Why does an attractive condensate have a maximum atom number, and how is it calculated?

Question

I am working through a model of a lithium-7 condensate in a nearly isotropic magnetic trap. The atomic mass is 7.016 amu. I use an assumed scattering length a = −27 a₀, where a₀ is the Bohr radius, and assumed trap frequencies of 150, 150 and 130 Hz. I want to show that the cloud collapses once N|a|/a_ho exceeds 2√(2π)/5^(5/4), with a_ho the oscillator length.

Three things puzzle me. If the attraction wins at short distances, why is there a condensate for any N at all? Can the threshold be obtained from the dynamics as well as from minimising an energy? And does that number belong to the Gross–Pitaevskii equation or to the Gaussian trial function?

Answer

The condensate occupies a local minimum of the energy, separated from collapse by a barrier that disappears at a critical atom number N_c. For a Gaussian cloud,

N_c|a|/a_ho = 2√(2π)/5^(5/4) = 0.671.

I derive this first from the energy as a function of the cloud's width, and then from the equation of motion of its mean square radius. The number belongs to the Gaussian: the numerical solution of the Gross–Pitaevskii equation in section 4 gives 0.575 in its place.

1. Model and units

Take N identical bosons of mass m at zero temperature in the isotropic potential ½mω₀²r². Unequal trap frequencies are treated in section 5. All atoms occupy one orbital φ, normalised to 1, and interact through a contact potential of strength g = 4πħ²a/m, with a < 0, treated in mean field. This is the Gross–Pitaevskii (GP) model. Its premise is a dilute gas, in which the number density times |a|³ is much less than 1. No atoms are lost, and I take N ≫ 1, so that the number of pairs N(N − 1)/2 is replaced by N²/2. The energy is

E = N ∫ [ ½(ħ²/m)|∇φ|² + ½mω₀²r²|φ|² + ½gN|φ|⁴ ] d³r.

Measure lengths in a_ho = √(ħ/(mω₀)), energies in ħω₀ and times in 1/ω₀. The coupling becomes gN/(ħω₀a_ho³) = −4πκ, where

κ = N|a|/a_ho

is the single parameter left in the problem. Write n = |φ|² and ⟨…⟩ for an expectation value in φ. The energy per atom, e = E/(Nħω₀), is

e = K + U − W,   (1)

K = ½∫|∇φ|² d³r,   U = ½⟨r²⟩,   W = 2πκ ∫n² d³r.

The kinetic energy K, the trap energy U and the magnitude W of the attraction are all positive. In the same units the time-dependent GP equation is

i ∂φ/∂t = Hφ,   H = ½p² + V,   V = ½r² − 4πκn,   (2)

with p = −i∇. The first derivation starts from (1), the second from (2).

2. First derivation: the energy minimum disappears

The criterion here is that a metastable condensate exists as long as the energy has a local minimum. Look for it among the normalised Gaussians

φ(r) = (πw²)^(−3/4) exp(−r²/(2w²)),   (3)

whose width in ordinary units is w a_ho. The value w = 1 gives the ground state of the trap without interactions.

The Gaussian integral ∫exp(−r²/w²) d³r = (πw²)^(3/2), differentiated with respect to w, gives ⟨r²⟩ = 3w²/2. Therefore U = 3w²/4. Since |∇φ| = rφ/w², the kinetic energy is K = ⟨r²⟩/(2w⁴) = 3/(4w²). For the interaction we need

∫φ⁴ d³r = (πw²)^(−3) (πw²/2)^(3/2) = (2π)^(−3/2) w⁻³,

so that W = κ/(√(2π) w³). Adding the three terms,

e(w) = (3/4)(w⁻² + w²) − κ/(√(2π) w³).   (4)

As w → 0, the attraction, proportional to w⁻³, outgrows the kinetic energy, proportional to w⁻², and e → −∞. Every Gaussian is an admissible orbital, so the full functional (1) is unbounded below for any κ > 0. The model thus has no ground state, and the condensate has to be sought as a local minimum at finite width.

Introduce the abbreviation η = √(2/π) κ, which turns the last term of (4) into −η/(2w³). Differentiating,

de/dw = (3/(2w⁴)) [η − f(w)],   f(w) = w − w⁵.   (5)

The stationary widths are the solutions of f(w) = η. The function f vanishes at w = 0 and w = 1, is positive between them and is negative for w > 1. Its second derivative, −20w³, is negative, so it has a single maximum. Setting df/dw = 1 − 5w⁴ to zero locates it:

w_c = 5^(−1/4) = 0.669,   η_c = f(w_c) = (4/5)w_c = 4/5^(5/4).

There are now three cases.

For 0 < η < η_c there are two stationary widths, w₋ < w_c < w₊. At either of them the bracket in (5) vanishes, and the curvature is

d²e/dw² = (3/2)(5 − w⁻⁴).   (6)

This is positive at w₊ and negative at w₋. The wider solution is the metastable condensate, and the narrower one is the top of a barrier. Between them, compressing the cloud costs more kinetic energy than it gains from the trap and the attraction together. That answers your first question.

For η = η_c the two solutions merge at w_c into an inflection point with a horizontal tangent.

For η > η_c the bracket in (5) is positive at every width. The energy then falls steadily as the cloud shrinks, and no minimum is left.

The plot below shows the Gaussian energy (4) against the width for four values of N/N_c = η/η_c. As N grows, the minimum and the top of the barrier approach each other and the barrier shrinks, until at N = N_c they merge at w_c = 0.669. Above N_c the curve runs downhill all the way towards zero width.

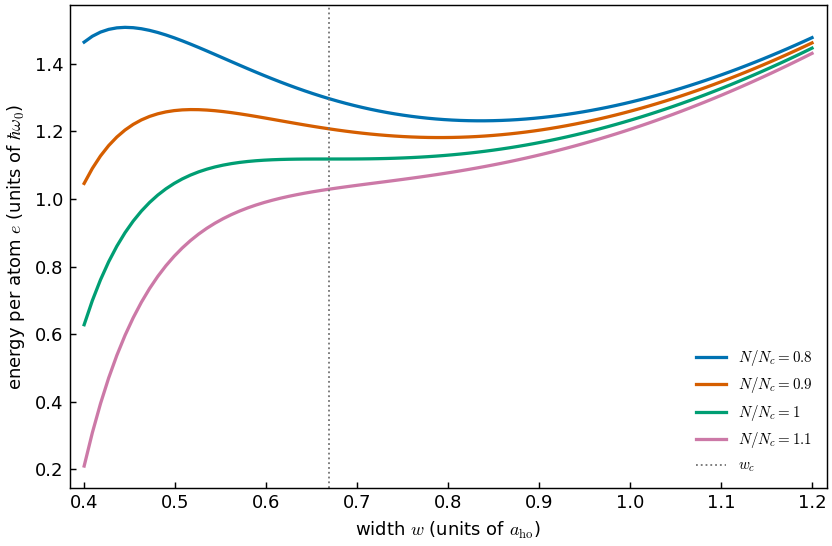

Converting η_c back to κ gives the threshold

κ_c = N_c|a|/a_ho = √(π/2) η_c = 2√(2π)/5^(5/4).   (7)

The minimum disappears at a finite width, where the central density is w_c⁻³ = 3.34 times that of the same number of non-interacting atoms. Because a_ho is proportional to ω₀^(−1/2), a tighter trap holds fewer atoms.

This route also gives the barrier height near threshold. Put ε = 1 − N/N_c, so that η = η_c(1 − ε), and let x = w − w_c. To second order in x, f = η_c − 10w_c³x². Using η_c = 4w_c⁵, the two stationary points lie at x = ±x₀, with

x₀ = w_c √(2ε/5).   (8)

To leading order the prefactor in (5) is 3/(2w_c⁴) = 15/2. Integrating (5) between the two points gives the barrier per atom,

e(w₋) − e(w₊) ≈ (15/2) ∫ (η_c ε − 10w_c³x²) dx = 10η_c ε x₀ = (8√2/5) ε^(3/2),   (9)

where x runs from −x₀ to x₀ and ε ≪ 1. The barrier for the whole cloud is Nħω₀ times this.

3. Second derivation: the breathing mode goes soft

The criterion here is dynamical: a condensate is stable if, after a slight compression, it oscillates about its original size. We find the frequency of that oscillation from (2) and ask when it reaches zero. No energy is minimised, and no result of section 2 is used in reaching the threshold.

Step 1: an equation for the mean square radius.

Let φ be a smooth solution of (2) that decays fast enough for surface terms to vanish. Although H depends on time through n, it is Hermitian at each instant. Ehrenfest's theorem, d⟨A⟩/dt = i⟨[H, A]⟩, therefore holds for an operator A without explicit time dependence. Define D = r·p + p·r. The canonical commutation relations give

[r², p²] = 2iD,   [D, p²] = 4ip²,   [D, V] = −2i r·∇V.

Applying the theorem first to r² and then to D,

d⟨r²⟩/dt = ⟨D⟩,   d⟨D⟩/dt = 2⟨p²⟩ − 2⟨r·∇V⟩.

Here ½⟨p²⟩ = K. The trap contributes ⟨r²⟩ = 2U to ⟨r·∇V⟩. The mean field contributes

−4πκ ∫ n r·∇n d³r = −2πκ ∫ r·∇(n²) d³r = 6πκ ∫n² d³r = 3W,

after an integration by parts with ∇·r = 3. Combining these gives the virial identity

d²⟨r²⟩/dt² = 4(K − U) − 6W.   (10)

No shape has been assumed for the cloud so far.

Step 2: closing the equation.

To express K, U and W through one variable, assume that the cloud is spherical and breathes without changing its shape:

n(r, t) = b⁻³ n₀(r/b).

Here b(t) is a scale factor and n₀ is a nodeless reference profile, as yet unspecified. Let K₀, U₀ and W₀ be the three energies of the real orbital √n₀. Rescaling the integrals gives U = U₀b² and W = W₀/b³.

The kinetic energy also contains the energy of the flow. Write φ = √n exp(iS), so that the radial velocity is v = ∂S/∂r. The probability P inside radius r depends on r and t through r/b. With a dot for d/dt, this means

∂P/∂t = −(rḃ/b) ∂P/∂r = −(rḃ/b) 4πr²n.

The continuity equation that follows from (2) requires ∂P/∂t = −4πr²nv. Hence v = rḃ/b, and

K = ½∫|∇√n|² d³r + ½∫nv² d³r = K₀/b² + U₀ḃ².

On the left of (10), ⟨r²⟩ = 2U₀b² has the second derivative 4U₀(ḃ² + b b̈). The terms in ḃ² cancel between the two sides. Dividing by 4b leaves

U₀b̈ = K₀/b³ − U₀b − 3W₀/(2b⁴).   (11)

The three terms on the right are the outward force of the zero-point motion, the inward force of the trap and the inward force of the attraction.

Step 3: small oscillations.

Choose the reference profile to be in equilibrium, so that b = 1 is a static solution of (11). This requires

W₀ = (2/3)(K₀ − U₀).   (12)

Put b = 1 + y and keep terms linear in y:

U₀ÿ = −(3K₀ + U₀ − 6W₀) y.

Eliminating W₀ with (12), the bracket becomes 5U₀ − K₀. The breathing frequency Ω, in units of ω₀, is therefore given by

Ω² = 5 − q,   q = K₀/U₀.   (13)

Without interactions (12) gives q = 1, and the cloud breathes at 2ω₀. Attraction makes q larger than 1 and lowers the frequency. For q > 5 the frequency is imaginary and a small compression grows exponentially. The boundary of stability is q = 5, where by (12)

K₀ : U₀ : W₀ = 15 : 3 : 8.   (14)

Step 4: converting this to an atom number.

Now take n₀ to be Gaussian, with variance σ² = ⟨r²⟩/3 = 2U₀/3 along each axis. A real Gaussian orbital has the minimum uncertainty product, so its momentum variance along each axis is 1/(4σ²). Thus K₀ = 3/(8σ²), or K₀U₀ = 9/16. Together with K₀ = qU₀ and (12), this gives

U₀ = 3/(4√q),   W₀ = (q − 1)/(2√q).

The square of a normal distribution integrates to (4πσ²)^(−1/2) along each axis, and σ² = 1/(2√q). The definition of W₀ therefore gives a second expression,

W₀ = 2πκ (4πσ²)^(−3/2) = κ q^(3/4)/√(2π).

Equating the two,

κ = √(2π) (q − 1)/(2q^(5/4)),   dκ/dq = √(2π) (5 − q)/(8q^(9/4)).   (15)

The derivative has the sign of Ω². As q rises from 1 to 5, the stable equilibria cover the atom numbers from zero up to a maximum, which is reached just where the frequency vanishes. Setting q = 5,

κ_c = 4√(2π)/(2 × 5^(5/4)) = 2√(2π)/5^(5/4),

in agreement with (7). Since σ² = w²/2 for the orbital (3), we have q = w⁻⁴, and the critical width 5^(−1/4) agrees as well.

Near threshold, expanding (15) about q = 5 gives ε = (5 − q)²/160 to leading order. By (13) the frequency then vanishes as a fourth root,

Ω ≈ (160ε)^(1/4).   (16)

4. What each route assumes

Both routes rest on the premises of section 1: one orbital, zero temperature, a dilute gas with a mean-field contact interaction, a harmonic trap and a fixed, large N.

The energy route adds two premises. The first is that the cloud stays in a local minimum while one exists, which excludes thermal activation over the barrier and tunnelling through it. The second is that the orbital is Gaussian at every width, so that the minimum is tested against a single deformation, a change of size. This route uses no equation of motion. It yields the barrier height but no time scale.

The dynamical route assumes the time-dependent equation (2), from which (10) follows for any smooth, localised solution. It then adds self-similar motion, which is required to satisfy the continuity equation and the moment equation (10) in place of the full equation (2). The stability criterion assumes small amplitude. The Gaussian enters at the last step, so the frequency (13) and the ratios (14) hold for any profile that moves self-similarly, whereas the coefficient in (15) uses the Gaussian.

The agreement of the two routes can be traced to their common family of shapes. Equation (11) does not need an equilibrium reference profile, so choose the oscillator ground state, with K₀ = U₀ = 3/4 and W₀ = η/2. Then b = w, and

ẅ = −(w⁵ − w + η)/w⁴ = −(2/3) de/dw.   (17)

The width moves like a particle of mass 3/2 in the potential (4). The squared frequency (13) is the curvature (6) divided by this mass, so the two vanish together.

Equation (17) also describes the collapse within this family. For η > η_c its right side is negative at every width and tends to −∞ for both small and large w. It is therefore bounded away from zero, and w reaches zero in a finite time. For η < η_c the conserved quantity (3/4)ẇ² + e(w) shows that a cloud also collapses if it is given more energy than the barrier height. N_c is thus the threshold for a cloud prepared at rest in its minimum.

The shared Gaussian premise can be tested directly. Inserting (3) into H gives

Hφ/φ = 3/(2w²) + ½(1 − w⁻⁴)r² − 4πκφ².

A stationary state needs this to be independent of r. For κ > 0 that is impossible, because a polynomial cannot cancel the Gaussian φ². The variational principle does not bound κ_c either: it bounds the lowest energy from above, and here that energy is −∞.

To remove the premise, put φ = exp(−iμt) u(r)/(r√(4πκ)) in (2), with u real and μ the chemical potential in units of ħω₀. The equation and the normalisation become

−½ d²u/dr² + ½r²u − u³/r² = μu,   κ = ∫u² dr,   (18)

with u(0) = 0, u → 0 at large r, and the integral running from 0 to ∞. A nodeless solution at a chosen μ supplies one value κ(μ). The counterpart of the maximum in (15) is the maximum of κ(μ), where this family of stationary states turns back.

Represent u by its values u_j at r_j = js, for j = 1, …, 14, with spacing s = 0.25. Set it to zero at the grid points beyond, continue it as an odd function, and interpolate with sinc functions. The operator −½d²/dr² then becomes the matrix

T_jj = [π²/6 − 1/(4j²)]/s²,

T_jk = (−1)^(j+k) [1/(j − k)² − 1/(j + k)²]/s²   for j ≠ k.

Solving the 14 resulting cubic equations by Newton's method and forming κ = s Σu_j² gives

μ = 0.25:   κ = 0.5728
μ = 0.35:   κ = 0.5752
μ = 0.45:   κ = 0.5733

The middle value is the largest. It changes by less than one part in a thousand when the spacing is reduced to 0.22, which also moves the outer boundary inward. The vertex of the parabola through the three points lies at

κ_GP = 0.575.   (19)

The Gaussian threshold is higher than this by 17 %. The scaling N_c ∝ a_ho/|a| belongs to the GP model itself, because κ is its single parameter. The coefficient 2√(2π)/5^(5/4) belongs to the Gaussian.

5. Your nearly isotropic trap

For three different trap frequencies ω_i, let ω₀ be their geometric mean and define a_ho with it. Write ω_i/ω₀ = ν_i = exp(δ_i), so that Σδ_i = 0. A Gaussian with three widths w_i has

e = ¼ Σ(w_i⁻² + ν_i²w_i²) − W,   W = η/(2w₁w₂w₃).

Setting each derivative to zero gives w_i⁻² − ν_i²w_i² = 2W, whose positive solution is w_i⁻² = W + √(W² + ν_i²). The stationary states therefore form one curve, with W as its parameter:

ln η = ln(2W) − ½ Σ L(δ_i),   L(δ) = ln[W + √(W² + exp(2δ))].   (20)

The threshold is the maximum of η along this curve. For the isotropic trap it lies at W = 2/√5, the value of W₀ at q = 5.

Expand (20) in the δ_i. The linear term drops out because Σδ_i = 0. The quadratic term contains d²L/dδ² at δ = 0, which is W/(W² + 1)^(3/2) and equals 10/27 at the isotropic maximum. The displacement of the maximum does not affect its height at this order. To second order in the anisotropy, the Gaussian threshold is therefore

κ_c(δ) ≈ κ_c [1 − (5/54) Σδ_i²].   (21)

Your assumed frequencies have the geometric mean ω₀/2π = 143 Hz, and (21) lowers the threshold by 0.13 %. The remaining numbers are for the isotropic model with this mean frequency.

The oscillator length is a_ho = 3.17 μm and |a| = 1.43 nm, so that a_ho/|a| = 2220. The critical numbers of the model are

N_c = 1490 from the Gaussian result (7),

N_c = 1280 from the GP result (19).

At the Gaussian threshold the central number density is N_c/(π^(3/2) w_c³ a_ho³) = 2.80 × 10¹³ cm⁻³. Multiplied by |a|³ this is 8.2 × 10⁻⁸, consistent with the premise of a dilute gas.

Below the Gaussian threshold, the widths follow from the two roots of f(w) = η, the breathing frequency from (13) with q = w₊⁻⁴, and the barrier of the whole cloud from N[e(w₋) − e(w₊)]:

N/N_c = 0.5:   w₊ = 0.917,   frequency 271 Hz,   barrier 1640 ħω₀
N/N_c = 0.9:   w₊ = 0.791,   frequency 224 Hz,   barrier 111 ħω₀
N/N_c = 0.99:   w₊ = 0.710,   frequency 147 Hz,   barrier 3.38 ħω₀

As N approaches N_c, the barrier vanishes as ε^(3/2) and the breathing frequency as ε^(1/4), while the width of the cloud tends to the finite value w_c a_ho = 2.12 μm.